# Threshold ratio for pitch doubling by dual-tone development

## Statement

A resist film receives the sinusoidal dose

$$D(x)=D_0\left[1+V\cos\frac{2\pi x}{P}\right],\tag{1}$$

with mean dose $D_0$, pitch $P$ and visibility $0<V\le 1$. Dual-tone development removes the resist where the dose lies above an upper threshold $D_{\mathrm{up}}$ and where it lies below a lower threshold $D_{\mathrm{lo}}$. Under the premises listed below, the remaining resist forms equal lines and spaces of width $P/4$ if and only if

$$D_{\mathrm{up}}=D_0\left(1+\frac{V}{\sqrt2}\right),\qquad D_{\mathrm{lo}}=D_0\left(1-\frac{V}{\sqrt2}\right).\tag{2}$$

The ratio $R=D_{\mathrm{up}}/D_{\mathrm{lo}}$ of the thresholds must therefore have the value

$$\boxed{R^{*}=\frac{1+V/\sqrt2}{1-V/\sqrt2}}\tag{3}$$

which is independent of the pitch and of the mean dose. Pitch doubling here means that each period of the image yields two lines, so that the printed pitch is $P/2$.

For given thresholds, the same condition fixes the exposure:

$$D_0=\frac{D_{\mathrm{up}}+D_{\mathrm{lo}}}{2},\qquad V=\sqrt2\,\frac{R-1}{R+1}.\tag{4}$$

The first equation makes the lines equally spaced, and the second makes them as wide as the spaces. A solution with $V\le1$ exists for $1<R\le3+2\sqrt2$. To first order about this solution, a dose error changes the space at the image maximum $R^{*}$ times as much as the space at the image minimum, and in the opposite sense.

## Premises and conventions

1. **Image.** The dose is given by (1) for all $x$. It does not vary along the lines or with depth in the film. Dose is energy per unit area, and $V=(D_{\max}-D_{\min})/(D_{\max}+D_{\min})$ is the visibility of the distribution on which the thresholds act.
2. **Positive-tone step.** One developer removes the full thickness of the resist where $D>D_{\mathrm{up}}$ and leaves the rest unchanged.
3. **Negative-tone step.** A second developer removes the full thickness where $D<D_{\mathrm{lo}}$ and leaves the rest unchanged.
4. **Fixed thresholds.** The thresholds are constants with $0<D_{\mathrm{lo}}<D_{\mathrm{up}}$. They do not depend on position, on feature width or on the order of the two steps.
5. **Fixed edges.** An edge stays where the dose crosses a threshold. No shrinkage, trim or etch bias is applied.

These premises are the range of validity of every result below. Together they say that resist remains at $x$ if and only if

$$D_{\mathrm{lo}}\le D(x)\le D_{\mathrm{up}}.\tag{5}$$

A *line* is an interval of remaining resist, and its width is $w_\ell$. The *bright space*, of width $w_b$, is the opening around a maximum of the dose. The *dark space*, of width $w_d$, is the opening around a minimum. Angles are in radians, the phase of the image is $\varphi=2\pi x/P$, and $\arccos$ takes values from $0$ to $\pi$.

The two thresholds are also described by their mean $\bar D$ and their contrast $\kappa$:

$$\bar D=\frac{D_{\mathrm{up}}+D_{\mathrm{lo}}}{2},\qquad \kappa=\frac{D_{\mathrm{up}}-D_{\mathrm{lo}}}{D_{\mathrm{up}}+D_{\mathrm{lo}}}=\frac{R-1}{R+1}.\tag{6}$$

Premise 4 gives $0<\kappa<1$. Solving (6) for the thresholds gives $D_{\mathrm{up}}=\bar D(1+\kappa)$ and $D_{\mathrm{lo}}=\bar D(1-\kappa)$, so that $R=(1+\kappa)/(1-\kappa)$.

## Derivation

### Step 1. Condition for two lines per period

The dose is even in $x$ and has period $P$, so the half period $0\le\varphi\le\pi$ determines the whole pattern. Inside this interval the derivative $dD/d\varphi=-D_0V\sin\varphi$ is negative. The dose therefore falls strictly from $D_0(1+V)$ to $D_0(1-V)$ and takes each intermediate value once.

If $D_{\mathrm{up}}\ge D_0(1+V)$, the positive-tone step removes nothing. If $D_{\mathrm{lo}}\le D_0(1-V)$, the negative-tone step removes nothing. In either case there is at most one space per period, and hence at most one line. Two lines per period require

$$D_0(1-V)<D_{\mathrm{lo}}<D_{\mathrm{up}}<D_0(1+V).\tag{7}$$

Conversely, when (7) holds, each threshold is crossed once in the half period. One line lies between the two crossings, and its mirror image lies in the other half period.

Written as a condition on the mean dose, (7) becomes

$$\frac{1+\kappa}{1+V}<\frac{D_0}{\bar D}<\frac{1-\kappa}{1-V},\tag{8}$$

with no upper limit when $V=1$. The interval is non-empty when $(1+\kappa)(1-V)<(1-\kappa)(1+V)$, which reduces to $\kappa<V$. The visibility of the image must exceed the contrast of the thresholds.

### Step 2. Positions of the edges

Let the dose cross the upper threshold at $\varphi=\alpha$ and the lower threshold at $\varphi=\pi-\beta$. Thus $\alpha$ is measured from the maximum and $\beta$ from the minimum. Since $\cos(\pi-\beta)=-\cos\beta$, equation (1) gives

$$D_{\mathrm{up}}=D_0(1+V\cos\alpha),\qquad D_{\mathrm{lo}}=D_0(1-V\cos\beta).\tag{9}$$

By (7), both cosines lie strictly between $-1$ and $1$, and the solutions are

$$\alpha=\arccos\frac{D_{\mathrm{up}}/D_0-1}{V},\qquad \beta=\arccos\frac{1-D_{\mathrm{lo}}/D_0}{V}.\tag{10}$$

The falling dose meets the upper threshold first, so $\alpha<\pi-\beta$.

### Step 3. Widths and spacing

According to (5), the bright space occupies $|\varphi|<\alpha$ and the dark space occupies $|\varphi-\pi|<\beta$. One line extends from $\alpha$ to $\pi-\beta$, and the other from $\pi+\beta$ to $2\pi-\alpha$. Multiplying each phase interval by $P/2\pi$ gives

$$w_b=\frac{P\alpha}{\pi},\qquad w_d=\frac{P\beta}{\pi},\qquad w_\ell=\frac{P}{2\pi}(\pi-\alpha-\beta).\tag{11}$$

The two lines have the same width because they are mirror images. The four features fill one period:

$$w_b+w_d+2w_\ell=P.\tag{12}$$

The distance between the centres of neighbouring lines is $w_\ell+w_b$ across a bright space and $w_\ell+w_d$ across a dark space. The *pitch walk* is defined here as the full difference of these two distances:

$$\Delta=w_b-w_d=\frac{P}{\pi}(\alpha-\beta).\tag{13}$$

By (12) the two distances add up to $P$, so they equal $(P+\Delta)/2$ and $(P-\Delta)/2$.

### Step 4. Equal spacing fixes the mean dose

A shift by $P/2$ carries the centre of each bright space to the centre of a dark space. The pattern is unchanged by this shift if and only if the two spaces have the same width, that is, $\alpha=\beta$. The cosine is one-to-one between $0$ and $\pi$, so by (10) this condition is equivalent to

$$\frac{D_{\mathrm{up}}}{D_0}-1=1-\frac{D_{\mathrm{lo}}}{D_0},\qquad\text{or}\qquad D_0=\bar D.\tag{14}$$

The visibility has cancelled. The *balanced dose* $\bar D$ therefore gives the pitch $P/2$ for every $V>\kappa$.

At this dose, $D_{\mathrm{up}}/D_0-1=\kappa$ and $1-D_{\mathrm{lo}}/D_0=\kappa$, so $\cos\alpha=\cos\beta=\kappa/V$. With $\pi/2-\arccos z=\arcsin z$, the widths (11) become

$$w_b=w_d=\frac{P}{\pi}\arccos\frac{\kappa}{V},\qquad w_\ell=\frac{P}{\pi}\arcsin\frac{\kappa}{V}.\tag{15}$$

### Step 5. Equal lines and spaces fix the ratio

The two angles in (15) add up to $\pi/2$. They are equal if and only if each is $\pi/4$, in which case every width is $P/4$. This requires

$$\frac{\kappa}{V}=\sin\frac{\pi}{4}=\frac{1}{\sqrt2}.\tag{16}$$

Inserting $\bar D=D_0$ and $\kappa=V/\sqrt2$ in $D_{\mathrm{up}}=\bar D(1+\kappa)$ and $D_{\mathrm{lo}}=\bar D(1-\kappa)$ gives the thresholds (2). Dividing one by the other removes $D_0$ and gives the ratio (3). Equations (14) and (16), with $\kappa$ taken from (6), are the two equations (4). The conditions are thus necessary.

### Step 6. The conditions are sufficient

Suppose that the thresholds have the values (2). Subtracting $D_0$ from (5) and dividing by $D_0V$ gives $|\cos\varphi|\le1/\sqrt2$, or $2\cos^2\varphi-1\le0$. By the double-angle formula, resist remains where

$$\cos\frac{4\pi x}{P}\le0.\tag{17}$$

This cosine has period $P/2$ and is negative over half of each of its periods. Within $0\le x<P$, the lines extend from $P/8$ to $3P/8$ and from $5P/8$ to $7P/8$. Every line and every space has width $P/4$, which completes the proof of (2) and (3).

## Consequences

### Range of the ratio

Differentiating (3) gives

$$\frac{dR^{*}}{dV}=\frac{\sqrt2}{\left(1-V/\sqrt2\right)^2}>0.$$

The required ratio therefore rises steadily from $1$ in the limit $V\to0$ to

$$R^{*}(1)=\frac{\sqrt2+1}{\sqrt2-1}=3+2\sqrt2,$$

which is 5.83. Each ratio in this range belongs to one visibility, given by (4).

At the balanced dose, (15) shows that the line width increases with $\kappa$, and hence with $R$. The lines are narrower than $P/4$ for $R<R^{*}$. They are wider than $P/4$ for $R>R^{*}$, until both spaces close at $\kappa=V$. A change of dose cannot repair a wrong ratio, because by Step 4 any departure from $\bar D$ makes the two spaces unequal.

### First-order response to dose and visibility

Hold the thresholds fixed at the solution (2), and let the mean dose and the visibility change by the small fractions $\varepsilon=\delta D_0/D_0$ and $\eta=\delta V/V$. The left sides of (9) are constant, so their differentials vanish:

$$0=(1+V\cos\alpha)\,\varepsilon+V\cos\alpha\;\eta-V\sin\alpha\;\delta\alpha,$$

$$0=(1-V\cos\beta)\,\varepsilon-V\cos\beta\;\eta+V\sin\beta\;\delta\beta.$$

At $\alpha=\beta=\pi/4$, the product of $V$ with each sine or cosine equals $\kappa=V/\sqrt2$. Solving for $\delta\alpha$ and $\delta\beta$ and using (11) gives

$$\delta w_b=\frac{P}{\pi}\left[\frac{1+\kappa}{\kappa}\,\varepsilon+\eta\right],\qquad \delta w_d=\frac{P}{\pi}\left[-\frac{1-\kappa}{\kappa}\,\varepsilon+\eta\right].\tag{18}$$

Equations (12) and (13) then give

$$\delta w_\ell=-\frac{P}{\pi}(\varepsilon+\eta),\qquad \delta\Delta=\frac{2P}{\pi\kappa}\,\varepsilon=\frac{2\sqrt2\,P}{\pi V}\,\varepsilon.\tag{19}$$

A higher dose widens the bright space and narrows the dark space. The magnitudes of the two changes are in the ratio $(1+\kappa)/(1-\kappa)=R^{*}$, as stated at the outset. The response of the line width to dose is independent of $V$, whereas the pitch walk caused by a given dose error is inversely proportional to $V$. A change of visibility alters both spaces equally and causes no pitch walk.

### Dose window for a width tolerance

Keep $V=\sqrt2\,\kappa$, write $s=D_0/\bar D$, and require every width to lie between $(1-t)P/4$ and $(1+t)P/4$, with $0<t<1$. By (12), the error of the line width is minus the average of the errors of the two spaces. The lines therefore meet the tolerance whenever both spaces do. By (11), the spaces meet it when $\alpha$ and $\beta$ lie within $\tau=\pi t/4$ of $\pi/4$.

Dividing (9) by $D_0$ and rearranging gives

$$\frac1s-1=\frac{V\cos\alpha-\kappa}{1+\kappa}=\frac{\kappa-V\cos\beta}{1-\kappa}.\tag{20}$$

At the ends of the allowed range of angles, the addition theorem gives $V\cos(\pi/4+\tau)=\kappa(1-a)$ and $V\cos(\pi/4-\tau)=\kappa(1+b)$, where

$$a=\sin\tau+(1-\cos\tau),\qquad b=\sin\tau-(1-\cos\tau),\qquad 0<b<a.$$

Both expressions in (20) are monotonic in their angles. The tolerances on the bright and dark spaces thus become, respectively,

$$-\frac{\kappa a}{1+\kappa}\le\frac1s-1\le\frac{\kappa b}{1+\kappa},\qquad -\frac{\kappa b}{1-\kappa}\le\frac1s-1\le\frac{\kappa a}{1-\kappa}.\tag{21}$$

The bright space sets the tighter upper bound, since $b<a$ and $1+\kappa>1-\kappa$. It also sets the lower bound if $a/b\le(1+\kappa)/(1-\kappa)$. The half-angle formulas give

$$\frac ab=\frac{1+\tan(\tau/2)}{1-\tan(\tau/2)},$$

so this condition is $\tan(\tau/2)\le\kappa$. When it holds, the first pair of inequalities in (21) determines the window $s_-\le s\le s_+$, with

$$s_\pm=\frac{1+\kappa}{1+\kappa(\cos\tau\mp\sin\tau)}.\tag{22}$$

To first order in $t$, the width of the window is $s_+-s_-=\pi\kappa t/[2(1+\kappa)]$. The same value follows from (18) on setting $\eta=0$ and $\delta w_b=\pm tP/4$.

## Numerical illustration

Take a KrF image with pitch $P$ = 300 nm and visibility $V$ = 0.8. By premise 1, the exposure enters through $P$, $V$ and the mean dose. The resist is a model that obeys premises 2 to 5, with an assumed lower threshold of 10 mJ/cm². This assumed value sets the scale of the doses and does not affect the ratios or the widths.

**Thresholds.** Equation (16) gives $\kappa$ = 0.5657. By (2), the upper and lower thresholds are 1.566 and 0.4343 times the mean dose, and their ratio is

$R^{*}$ = 3.605.

The model resist therefore needs an upper threshold of 36.0 mJ/cm² and a mean dose of 23.0 mJ/cm². The dose then varies from 4.60 to 41.4 mJ/cm², a range that contains both thresholds, as (7) requires.

**Pattern.** Measured from an image maximum, the first line extends from 37.5 nm to 112.5 nm. All lines and spaces are 75.0 nm wide, and the printed pitch is 150 nm.

**Dose response.** By (18) and (19), each per cent of additional dose widens the bright space by 2.64 nm, narrows the dark space by 0.733 nm and narrows each line by 0.955 nm, to first order. It produces a pitch walk of 3.38 nm.

**Dose window.** By (8), two lines per period survive for $s$ between 0.870 and 2.17. For a width tolerance $t$ = 0.1, the quantity $\tan(\tau/2)$ is 0.0393, which is smaller than $\kappa$, so (22) applies. The table gives the widths from (10) and (11) and the pitch walk from (13) at the balanced dose and at the two ends of the window.

| Dose | $s$ | $w_b$ (nm) | $w_d$ (nm) | $w_\ell$ (nm) | $\Delta$ (nm) |
|---|---|---|---|---|---|
| Lower limit | 0.9735 | 67.5 | 77.0 | 77.8 | -9.5 |
| Balanced | 1 | 75.0 | 75.0 | 75.0 | 0 |
| Upper limit | 1.0304 | 82.5 | 72.8 | 72.3 | 9.7 |

At both limits the bright space reaches its tolerance while the dark space and the lines remain inside theirs. With the threshold ratio 3.605, the model prints 75.0 nm lines and spaces within this tolerance from 2.65 % below to 3.04 % above the balanced dose, a total dose latitude of 5.69 %.

How quickly do the three widths separate when the dose leaves its balanced value? The plot shows them from (10) and (11) against $s$, for $P$ = 300 nm, $V$ = 0.8 and fixed thresholds in the ratio $R^{*}$ = 3.605. The curves meet at $P/4$ = 75.0 nm for $s=1$, where the bright space changes $R^{*}$ times as fast as the dark space and in the opposite sense, and the bright space is the first to leave the tolerance band of ±10 % on either side, at $s_-$ and $s_+$.

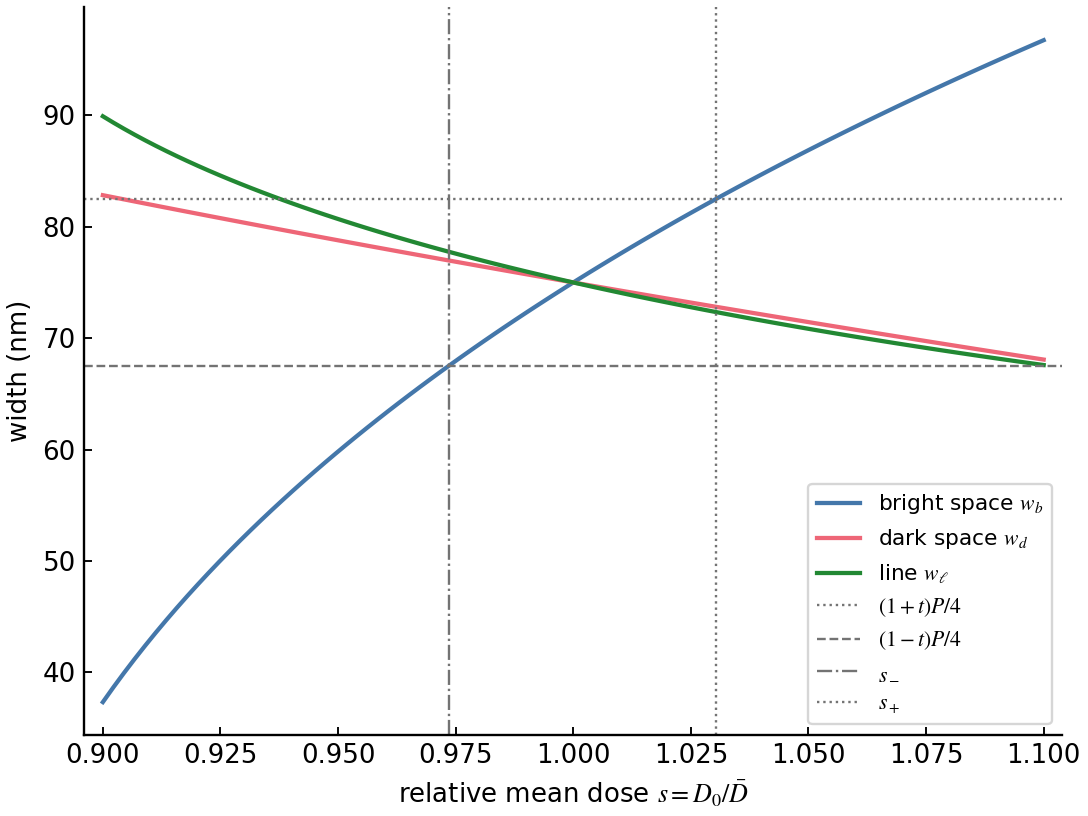

